# Why does a Bragg mirror act as if it sat at depth $\tanh(\kappa L)/(2\kappa)$?

**Question.** I am laying out a short Fabry–Perot cavity in a lithium niobate waveguide, with two uniform Bragg gratings as mirrors. My notes say that at the Bragg wavelength each grating delays the reflected light by $\tanh(\kappa L)/(\kappa v_g)$, as if a point mirror stood at depth $L_{\rm eff}=\tanh(\kappa L)/(2\kappa)$. Where does this come from? What is located at that depth? And may I put $L_{\rm eff}$ into the formula for the free spectral range when the cavity is short?

---

## Answer

The delay is the slope of the grating's reflection phase against frequency. The depth $L_{\rm eff}$ is half the distance that light covers in this time at the group velocity $v_g$, and it is also the mean depth of the energy stored in the grating. In a cavity it gives the local mode spacing at the Bragg frequency. The distance to the next mode follows from the full reflection phase, which is derived below as well.

### 1. Premises and conventions

- Fields vary as $e^{-i\omega t}$, so $e^{+i\beta z}$ travels towards $+z$.
- The waveguide has one mode, no loss, and a propagation constant $\beta(\omega)$. Near the Bragg frequency $\omega_B$, $\beta-\beta_B=(\omega-\omega_B)/v_g$ with constant $v_g$.
- The grating fills $0<z<L$ and has period $\Lambda=\pi/\beta_B$. The same waveguide without grating continues on both sides. Light arrives from $z<0$, and none arrives from $z>L$.
- Inside the grating the mode amplitude $E(z)$ obeys

$$E''+\left[\beta^2+4\beta_B\kappa\cos(2\beta_B z)\right]E=0, \tag{1}$$

with a constant real $\kappa>0$, the coupling coefficient. The grating is weak, $\kappa\ll\beta_B$, and the light is near the Bragg condition, $|\beta-\beta_B|\ll\beta_B$.

### 2. From the wave equation to two coupled envelopes

Write the field as two counter-propagating carriers with slowly varying envelopes:

$$E=A(z)\,e^{i\beta_B z}+B(z)\,e^{-i\beta_B z}.$$

Insert this into (1) and drop $A''$ and $B''$, because the envelopes vary slowly on the scale $1/\beta_B$. The cosine is half the sum of $e^{2i\beta_Bz}$ and $e^{-2i\beta_Bz}$. It turns each carrier into the other one and also produces terms in $e^{\pm3i\beta_Bz}$. For constant envelopes the latter average to zero against either carrier over a grating period, so they are dropped too. Collecting the factors of $e^{i\beta_Bz}$ and of $e^{-i\beta_Bz}$ gives

$$2i\beta_BA'+(\beta^2-\beta_B^2)A+2\beta_B\kappa B=0,$$

$$-2i\beta_BB'+(\beta^2-\beta_B^2)B+2\beta_B\kappa A=0.$$

Near the Bragg condition $\beta^2-\beta_B^2=(\beta+\beta_B)(\beta-\beta_B)\simeq2\beta_B\delta$, with the detuning

$$\delta=\beta-\beta_B=\frac{\omega-\omega_B}{v_g}.$$

Division by $2i\beta_B$ and $-2i\beta_B$ then leaves

$$A'=i\delta A+i\kappa B,\qquad B'=-i\delta B-i\kappa A. \tag{2}$$

Within this envelope description, $A$ and $B$ are continuous at the ends of the grating. The absence of light from the far side means $B(L)=0$.

### 3. The reflection coefficient

Differentiate the second equation of (2) and eliminate $A$ and $A'$. The result is

$$B''=(\kappa^2-\delta^2)B\equiv s^2B .$$

Take $|\delta|<\kappa$, the stop band, so that $s=\sqrt{\kappa^2-\delta^2}$ is real and positive. The solution that vanishes at $z=L$ is

$$B(z)=C\sinh[s(L-z)].$$

The second equation of (2), solved for $A$, gives

$$A=\frac{i}{\kappa}\left(B'+i\delta B\right)=-\frac{iC}{\kappa}\left\{s\cosh[s(L-z)]-i\delta\sinh[s(L-z)]\right\}.$$

The amplitude reflection coefficient at the front face is therefore

$$r=\frac{B(0)}{A(0)}=\frac{i\kappa\sinh(sL)}{s\cosh(sL)-i\delta\sinh(sL)}. \tag{3}$$

Its squared magnitude follows from $s^2=\kappa^2-\delta^2$ and $\cosh^2-\sinh^2=1$:

$$|r|^2=\frac{\kappa^2\sinh^2(sL)}{\kappa^2\cosh^2(sL)-\delta^2}.$$

This is even in $\delta$, so $|r|$ has zero slope at the Bragg frequency. There $r=i\tanh(\kappa L)$.

For the phase, note that the numerator of (3) is $i$ times a positive number. The denominator has a positive real part, so its argument is $-\arctan[\delta\tanh(sL)/s]$. Hence

$$\varphi(\delta)=\arg r=\frac{\pi}{2}+\arctan\!\left[\frac{\delta\tanh(sL)}{s}\right]. \tag{4}$$

### 4. The delay

Send in a pulse centred on $\omega_B$, with envelope at the front face

$$a(t)=\int\tilde a(\Omega)\,e^{-i\Omega t}\,d\Omega,\qquad \Omega=\omega-\omega_B.$$

Let its spectrum be narrow enough that $|r|$ can be taken as constant and $\varphi$ as linear in $\Omega$. The reflected envelope is then

$$\int \tilde a(\Omega)\,i\tanh(\kappa L)\,e^{i\tau\Omega}e^{-i\Omega t}\,d\Omega
=i\tanh(\kappa L)\,a(t-\tau),\qquad \tau=\left.\frac{d\varphi}{d\omega}\right|_{\omega_B}.$$

A positive phase slope is thus a delay in the present sign convention.

To obtain the slope, expand (4) to first order in $\delta$. Since $s$ depends on $\delta^2$, it may be replaced by $\kappa$ at this order, and $\arctan x=x+O(x^3)$. So

$$\varphi=\frac{\pi}{2}+\frac{\tanh(\kappa L)}{\kappa}\,\delta+O(\delta^3).$$

With $d\delta/d\omega=1/v_g$ this becomes

$$\boxed{\;\tau=\frac{\tanh(\kappa L)}{\kappa v_g}\;} \tag{5}$$

### 5. The equivalent point mirror

A point mirror with a frequency-independent reflection coefficient $r_0$, placed at depth $\ell$ in the unperturbed waveguide, returns light to the front face with the coefficient $r_0e^{2i\beta\ell}$. Its delay is $2\ell/v_g$. Setting this equal to (5) gives

$$\boxed{\;L_{\rm eff}=\frac{v_g\tau}{2}=\frac{\tanh(\kappa L)}{2\kappa}\;} \tag{6}$$

The factor 2 accounts for the way in and the way out.

To reproduce the phase as well as the delay, the point mirror needs $r_0=i\tanh(\kappa L)\,e^{-2i\beta_BL_{\rm eff}}$. Then $r_0e^{2i\beta L_{\rm eff}}=i\tanh(\kappa L)\,e^{2i\delta L_{\rm eff}}$, which agrees with (3) to first order in $\delta$.

Two limits show what the formula says:

- **Weak grating, $\kappa L\to0$:** $L_{\rm eff}\to L/2$. The equivalent mirror stands in the middle of the grating.
- **Strong grating, $\kappa L\to\infty$:** $L_{\rm eff}\to1/(2\kappa)$. Extra length at the back no longer moves the equivalent mirror.

### 6. What is located at that depth?

The stored energy gives a second route to both results. At $\delta=0$, and for unit incident amplitude, the solution of section 3 reads

$$A=\frac{\cosh[\kappa(L-z)]}{\cosh(\kappa L)},\qquad B=\frac{i\sinh[\kappa(L-z)]}{\cosh(\kappa L)}.$$

Normalise the amplitudes so that $|A|^2$ and $|B|^2$ are the powers of the two waves. Each wave carries an energy per length equal to its power divided by $v_g$. Averaged over the fast standing-wave pattern, the energy per length is

$$w(z)=\frac{|A|^2+|B|^2}{v_g}=\frac{\cosh[2\kappa(L-z)]}{v_g\cosh^2(\kappa L)}.$$

The incident power is 1, so the stored energy per incident power is

$$\int_0^Lw\,dz=\frac{\sinh(2\kappa L)}{2\kappa v_g\cosh^2(\kappa L)}=\frac{\tanh(\kappa L)}{\kappa v_g}=\tau .$$

The mean depth of this energy is

$$\frac{\int_0^Lz\,w\,dz}{\int_0^Lw\,dz}
=\frac{[\cosh(2\kappa L)-1]/(4\kappa^2)}{\sinh(2\kappa L)/(2\kappa)}
=\frac{\tanh(\kappa L)}{2\kappa}=L_{\rm eff},$$

where the last step uses $\cosh2x-1=2\sinh^2x$ and $\sinh2x=2\sinh x\cosh x$. At the Bragg frequency the equivalent mirror therefore stands at the centre of gravity of the energy stored in the grating.

### 7. The short cavity

Put two such gratings face to face, each the mirror image of the other, with a plain waveguide of length $d$ between their front faces. A resonance requires the round-trip phase to be a multiple of $2\pi$:

$$2\beta d+2\varphi(\delta)=2\pi m .$$

Choose the gap so that one resonance lies at $\omega_B$. There $\varphi=\pi/2$, which requires

$$d=\left(m-\tfrac12\right)\Lambda .$$

**Local spacing.** The slope of the round-trip phase at $\omega_B$ is $2d/v_g+2\tau=2(d+2L_{\rm eff})/v_g$. If the phase continued with this slope, it would gain $2\pi$ over the frequency interval

$$\Delta\nu_{\rm loc}=\frac{v_g}{2(d+2L_{\rm eff})}. \tag{7}$$

This is the familiar free spectral range, with a cavity length that includes the penetration into both mirrors.

**Distance to the next mode.** The next resonance above $\omega_B$ has a round-trip phase larger by $2\pi$. With (4), and after division by 2, its detuning obeys

$$G(\delta)\equiv\delta d+\arctan\!\left[\frac{\delta\tanh(sL)}{s}\right]=\pi. \tag{8}$$

Its distance from the central mode is $\Delta\nu=v_g\delta/(2\pi)$. Since $G$ is odd, the next mode below $\omega_B$ lies at the same distance.

**Does the next mode lie in the stop band?** The function $\tanh(sL)/s$ falls as $s$ grows, because its derivative has the sign of $2sL-\sinh(2sL)<0$. As $\delta$ rises from 0 to $\kappa$, $s$ falls, so $G$ rises steadily from 0 to $\kappa d+\arctan(\kappa L)$. Equation (8) thus has a solution with $0<\delta<\kappa$ if and only if

$$\kappa d+\arctan(\kappa L)>\pi. \tag{9}$$

This limits how far penetration can dominate. Because the arctangent is below $\pi/2$, condition (9) demands $d>\pi/(2\kappa)$. Equation (6) gives $2L_{\rm eff}<1/\kappa$. Together they yield

$$\frac{2L_{\rm eff}}{d+2L_{\rm eff}}<\frac{2}{\pi+2}.$$

A cavity whose mirrors supply a larger share of the effective length has no neighbouring longitudinal mode inside the stop band. Equation (7) then still describes the phase slope at $\omega_B$, but it is not the distance between two stop-band modes.

**Sign of the correction.** For thick gratings $\tanh(sL)\to1$, and the arctangent in (8) becomes $\arcsin(\delta/\kappa)$. This exceeds its linear part $\delta/\kappa$ for $0<\delta<\kappa$. The phase $\pi$ is reached earlier than the linear estimate says, so the next mode lies closer than (7) predicts.

### 8. Numbers for a model cavity

Take a model cavity of the lithium niobate waveguide kind. All its parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| group index $n_g=c/v_g$ | 2.3 |
| grating period $\Lambda$ | 400 nm |
| coupling coefficient $\kappa$ | 50 mm⁻¹ |
| periods in each grating | 150 |
| mode order $m$ | 150 |

Each grating is $L=$ 60 µm long, and the gap is $d=(m-\tfrac12)\Lambda=$ 59.8 µm. The weak-grating ratio is $\kappa/\beta_B=\kappa\Lambda/\pi=$ 0.0064.

**Each mirror.** With $\kappa L=$ 3, the power reflectance at the Bragg frequency is $\tanh^2(\kappa L)=$ 0.990. Equations (5) and (6) give

- a reflection delay $\tau=$ 0.153 ps,
- a penetration depth $L_{\rm eff}=$ 9.95 µm.

**The cavity.** The left side of (9) is 4.24, which exceeds $\pi$, so the neighbouring modes lie inside the stop band. Solving (8) numerically gives $\delta/\kappa=$ 0.766. The three spacings are:

| Description | Spacing |
|---|---|
| point mirrors at the front faces, $v_g/(2d)$ | 1.09 THz |
| penetration included, equation (7) | 0.818 THz |
| next mode from the full phase, equation (8) | 0.794 THz |

Penetration lowers the local spacing by 25.0 % compared with point mirrors at the front faces. Equation (7) in turn overestimates the distance to the next mode by 2.9 %. For this cavity, $L_{\rm eff}$ supplies the larger part of the correction, and the curvature of the reflection phase supplies the rest.

The gap length $d$ is varied in the plot, as a continuous quantity although its allowed values are spaced by $\Lambda$, while $\kappa=$ 50 mm⁻¹, $L=$ 60 µm and $n_g=$ 2.3 are held fixed. As the gap gets shorter, equation (7) rises further above the true distance to the next mode, but it stays much closer to it than the estimate with point mirrors at the front faces.

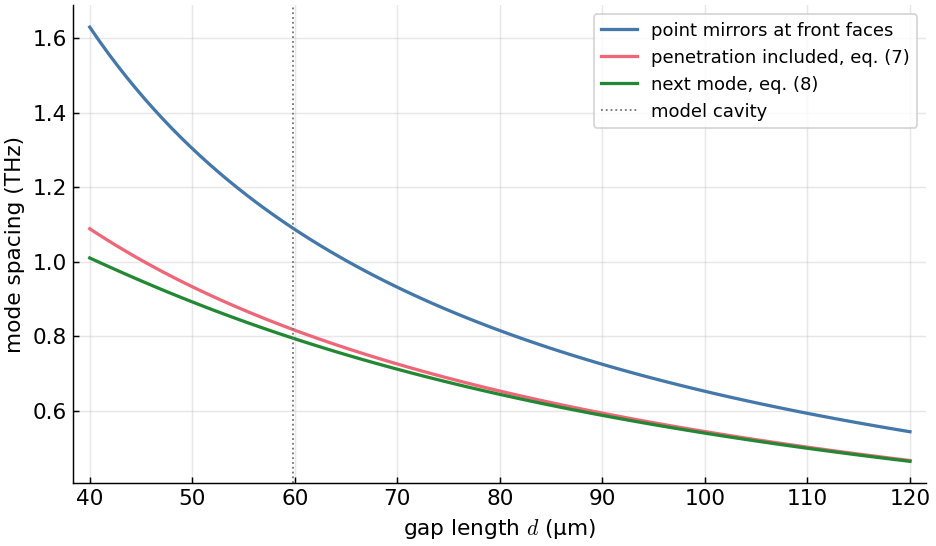

